Dear colleague,

When all lengths of a phase-change pillar are multiplied by $s$, the boundary-dominated reset laws for current, voltage and power are $I\propto s^{3/2}$, $V\propto s^{1/2}$ and $P\propto s^2$. They assume a uniform temperature inside the pillar. Here I drop that assumption for a model of your Sb₂Te₃/GeTe superlattice cell.

**Model.** The pillar has cross-section $A$, half-height $h$ and an insulated side wall. Each end meets an electrode at ambient temperature through a thermal boundary resistance $R_b$ (temperature jump per heat flux), without electrical contact resistance. The superlattice, of fixed period, is a continuum with constant cross-plane thermal conductivity $k$, resistivity $\rho$ and volumetric heat capacity $c$. With uniform Joule heating $q$ per volume, the temperature rise obeys

$$c\,\partial_t\theta=k\,\partial_z^2\theta+q,\qquad \mp k\,\partial_z\theta=\theta/R_b\ \text{ at } z=\pm h.$$

I take reset to mean that the midplane reaches the melting point, $\theta=\Delta T$, and omit latent heat. $I$, $V$ and $P=2Ahq$ denote the steady-state thresholds.

**Where the assumption enters.** The steady solution is

$$\theta(z)=qhR_b+\frac{q}{k}\,\frac{h^2-z^2}{2}.$$

Uniform temperature means discarding the second term. That gives $P_0=(2/R_b)A\Delta T\propto s^2$. With $R=2\rho h/A\propto s^{-1}$, the laws $I_0=\sqrt{P_0/R}\propto s^{3/2}$ and $V_0=\sqrt{P_0R}\propto s^{1/2}$ follow.

**The correction.** Keeping both terms introduces the Biot number $B=h/(kR_b)\propto s$:

$$\frac{P}{P_0}=\frac1{1+B/2}\simeq1-\frac B2,\qquad \frac I{I_0}=\frac V{V_0}=\frac1{\sqrt{1+B/2}}\simeq1-\frac B4.$$

The local exponents $d\ln(\cdot)/d\ln s$ of $P$, $I$ and $V$ become $2-\delta$, $(3-\delta)/2$ and $(1-\delta)/2$, with $\delta=B/(2+B)$. For $B\to\infty$ they give the diffusion-limited laws $P\propto s$, $I\propto s$ and $V\propto s^0$.

For the energy, start from $\theta=0$ and expand in modes $\cos(\lambda_mz/h)$, where $\lambda_m\tan\lambda_m=B$ and the index $m$ counts the positive roots in ascending order:

$$\theta(0,t)=\frac qc\sum_m b_m\tau_m\left(1-e^{-t/\tau_m}\right),$$

$$\tau_m=\frac{ch^2}{k\lambda_m^2},\qquad b_m=\frac{2\sin\lambda_m}{\lambda_m+\sin\lambda_m\cos\lambda_m}.$$

Let a rectangular pulse last $n\tau_1$, with $n$ fixed and $q$ chosen to reach $\Delta T$ at its end. For small $B$, $\lambda_1^2\simeq B-B^2/3$, so $b_1\simeq1+B/6$. Higher modes contribute at order $B^2$, since both $b_m$ and $\tau_m/\tau_1$ are of order $B$. The energy $E=2Ahq\,n\tau_1$ is therefore

$$E\simeq E_0\left(1-\frac B6\right),\qquad E_0=\frac{2Ahc\,\Delta T\,n}{1-e^{-n}}\propto s^3.$$

For $B\to\infty$, $\lambda_m\to(m-1/2)\pi$ and $E/E_0$ tends to a constant, so $E\propto s^3$ holds in both limits.

**Size.** For the model I assume a height of 40 nm, $k=$ 0.5 W/(m K) and $R_b=$ 10⁻⁷ K m²/W, which give $B=$ 0.40. With $n=$ 3 and four modes in the energy sum, the reductions below the uniform-temperature values are:

| Quantity | First order | Unexpanded |
|---|---|---|
| Power | 20.0 % | 16.7 % |
| Current, voltage | 10.0 % | 8.7 % |
| Energy | 6.7 % | 5.3 % |

The model's local exponents are 1.83 for power, 1.42 for current and 0.42 for voltage. The exponents lie halfway between the two limits at $B=$ 2.0, a height of $4kR_b=$ 200 nm.

Compared with the unexpanded ratios $P/P_0$, $I/I_0=V/V_0$ and $E/E_0$, the first-order forms overstate every reduction, and the gap widens as the pillar grows taller. The plot shows both against the height $2h$ at fixed $k=$ 0.5 W/(m K), $R_b=$ 10⁻⁷ K m²/W and $n=$ 3, with the assumed 40 nm marked. Throughout this range the power falls furthest below its uniform-temperature value and the energy least.

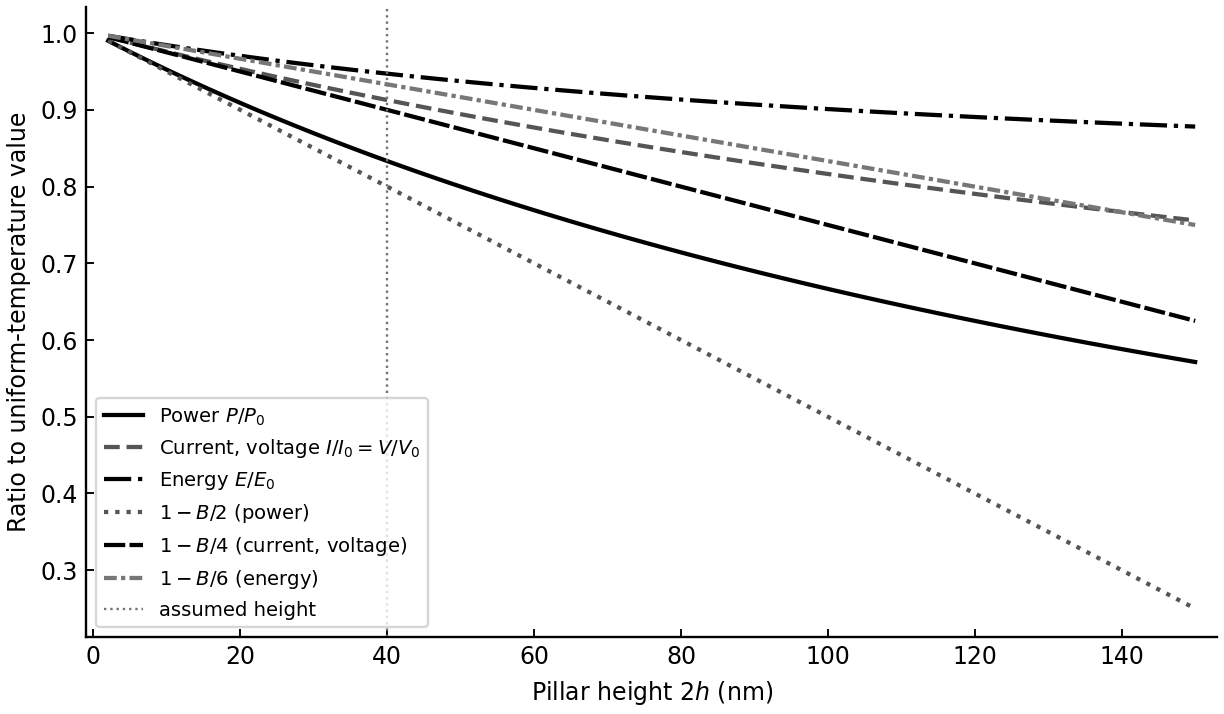

When you choose a stack, keep its two kinds of interface apart. Thermal resistance at the electrodes raises $R_b$ and lowers $B$. Thermal resistance between the superlattice layers, at fixed period, lowers $k$ and raises $B$. Both reduce the reset current, but the first moves its exponent towards $3/2$ and the second towards $1$.